LECTURER: One atom of mass M′ replaces an atom of mass M in a harmonic crystal. The host has one atom per cell and cubic site symmetry, and the force constants stay as they were. Define ε = 1 − M′/M, which is negative for a heavy impurity. Motion varies as exp(−iωt), and ω carries an infinitesimal positive imaginary part. The host's spectrum g(ω) is normalised to one, and ⟨ω⁻²⟩ = ∫ g(ω) ω⁻² dω. All frequencies ω are angular.

PROBLEM 1. A host wave has amplitude A at site 0. Find the displacement u₀ of the impurity there.

SOLUTION

LECTURER: With Φ the matrix of force constants, the host obeys Mω²u = Φu. At site 0 the left side becomes M′ω²u₀. Moving the difference to the right gives

(Mω² − Φ)u = εMω²u₀ at site 0, and zero at all other sites.

Inverting the host matrix and adding the incident wave gives

u₀ = A + εω²G(ω)u₀, with G(ω) = ∫ g(ω′) dω′ / (ω² − ω′²).

Hence u₀ = A/D(ω), with D(ω) = 1 − εω²G(ω).

STUDENT: You replaced a matrix by one number. The impurity can move in three directions.

LECTURER: Cubic site symmetry makes the 3 × 3 block of the inverse at site 0 a multiple of the unit matrix. With one atom per cell, all sites carry equal weight in the modes, so the average over sites and directions is g itself.

PROBLEM 2. For M′ ≫ M, find the low frequency ω_R at which Re D = 0. Evaluate it in the Debye model.

SOLUTION

LECTURER: Let g(ω) vary as ω² at small ω. Then Re G tends to −⟨ω⁻²⟩ as ω → 0. With ε = −|ε|,

Re D = 1 − |ε|ω²⟨ω⁻²⟩, so ω_R² = 1/(|ε|⟨ω⁻²⟩).

STUDENT: You assumed a low frequency in order to find a low frequency.

LECTURER: The result confirms the assumption: ω_R falls as |ε|^(−1/2), so it tends to zero as M′/M grows.

STUDENT: But a heavy ball on springs has ω² = K/M′. Your |ε|M is M′ − M. Where did one host mass go?

LECTURER: G describes a host that already has mass M at site 0. The added inertia is M′ − M, and it works against the stiffness M/⟨ω⁻²⟩.

In the Debye model g(ω) = 3ω²/ω_D³ up to ω_D, and zero above. Then ⟨ω⁻²⟩ = 3/ω_D², which gives

ω_R = ω_D/√(3|ε|).

The principal-value integral can also be done at finite frequency. With x = ω/ω_D < 1,

Re G = −(3/ω_D²)(1 − x artanh x).

We shall use this form to check the low-frequency result.

PROBLEM 3. Find the full width Γ at half maximum of |u₀/A|² near ω_R, with Im D held at its value at ω_R.

SOLUTION

STUDENT: There is no friction in a harmonic crystal. I would expect zero width.

LECTURER: That would hold for a mode cut off from the host waves. Here ω_R lies inside the host's spectrum, so the impurity radiates waves. The infinitesimal imaginary part of ω gives

Im G = −π ∫ g(ω′) δ(ω² − ω′²) dω′ = −πg(ω)/(2ω),

and therefore Im D = −(π/2)|ε|ωg(ω).

Near the resonance Re D = 1 − ω²/ω_R² ≈ −2(ω − ω_R)/ω_R. Together,

D ≈ −(2/ω_R)[ω − ω_R + iΓ/2], with Γ = (π/2)|ε|ω_R²g(ω_R).

STUDENT: Is Γ the half width or the full width?

LECTURER: At ω − ω_R = ±Γ/2 the two parts of the bracket are equal in size, so |D|² has doubled and |u₀/A|² has halved. The two points lie Γ apart, so Γ is the full width.

For the Debye model insert g(ω_R) = 3ω_R²/ω_D³ and 3|ε|ω_R² = ω_D²:

Γ = (π/2)ω_R²/ω_D, and Γ/ω_R = π/(2√(3|ε|)).

The heavier the impurity, the narrower the resonance relative to its frequency.

PROBLEM 4. A fraction c of the sites carries such impurities, and their scattered powers add. Find the rate 1/τ at which a wave loses energy by scattering.

SOLUTION

LECTURER: The impurity acts on the host as a force of amplitude F = |ε|Mω²u₀. The field it radiates has displacement −GF/M at site 0. The mean power is half of ω|F|² times the imaginary part of −G/M:

P = πg(ω)|F|²/(4M) = (π/4)Mε²ω⁴g(ω)|A|²/|D|².

A wave on N sites has energy NMω²|A|²/2, and it meets cN impurities. Dividing the total power by this energy gives

1/τ = (π/2)cε²ω²g(ω)/|D(ω)|².

STUDENT: I learned that point defects scatter as ω⁴. This has a denominator.

LECTURER: As ω → 0, D → 1. In the Debye model the rate then becomes

1/τ = (3π/2)cε²ω⁴/ω_D³,

which is your Rayleigh law. At ω_R the real part of D vanishes and the imaginary part alone limits the rate:

1/τ = 2c/(πg(ω_R)) = (2/π)c|ε|ω_D.

STUDENT: How much did my ω⁴ law miss at that point?

LECTURER: At ω_R it gives (π/6)cω_D. The resonant rate is larger by the factor 12|ε|/π².

PROBLEM 5. Apply the result to lead in two model hosts: a wiring metal with the atomic mass of aluminium, and a metal with the atomic mass of magnesium. Compare it with the full Debye curve for 1/τ.

SOLUTION

STUDENT: I would start with the Debye temperature of lead.

LECTURER: That belongs to a crystal of lead. In D, the spectrum is the host's, and lead enters through M′ alone.

We give both model hosts an isotropic Debye spectrum with an assumed Debye temperature θ = 400 K, so ω_D = k_Bθ/ħ. We also assume c = 10⁻⁴. The masses are 207.2 amu for lead, 26.982 amu for aluminium and 24.305 amu for magnesium.

STUDENT: Then the formulas give these values, with the aluminium-mass host first and the magnesium-mass host second:

|ε|: 6.68; 7.52
ω_R/2π: 1.86 THz; 1.75 THz
Γ/2π: 0.653 THz; 0.580 THz
Γ/ω_R: 0.351; 0.331
τ at ω_R: 44.9 ps; 39.9 ps
Resonant rate over Rayleigh rate at ω_R: 8.12; 9.15

But Γ is a sizeable part of ω_R. Why should I trust an expansion about the peak?

LECTURER: Test it within the model. Keep the artanh term and the full frequency dependence:

|D|² = [1 − 3|ε|x²(1 − x artanh x)]² + [(3π/2)|ε|x³]².

The rate is proportional to x⁴/|D|². Finding its maximum and its two half-height points numerically gives, in the same order of hosts:

Maximum of 1/τ, as ω/2π: 1.85 THz; 1.74 THz
Full width at half height, divided by 2π: 0.687 THz; 0.607 THz

STUDENT: So in both hosts the position agrees to within one fiftieth and the width to within one tenth.

LECTURER: Yes, for these Debye hosts with unchanged force constants. Going from the aluminium mass to the magnesium mass at the same θ raises |ε|, so the resonance moves down and narrows.

The scattering rate 1/τ is plotted against ω/2π for lead in the aluminium-mass host, with θ = 400 K and c = 10⁻⁴ held fixed. The full Debye result joins your Rayleigh law at low frequency, rises well above it near ω_R, and falls below it at the upper end of the plotted range.

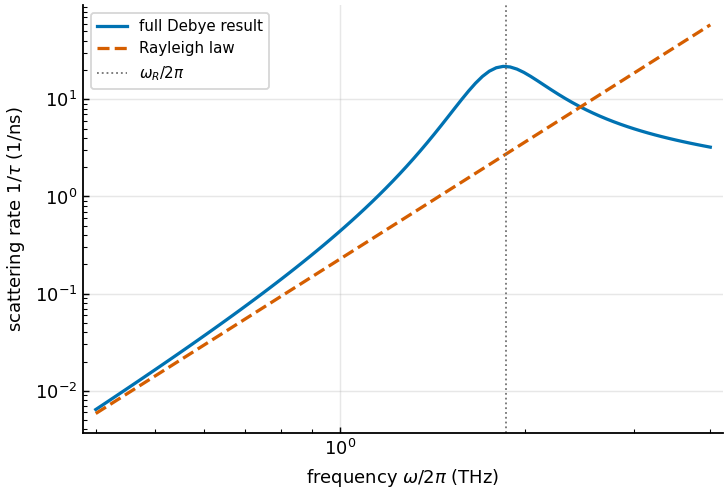

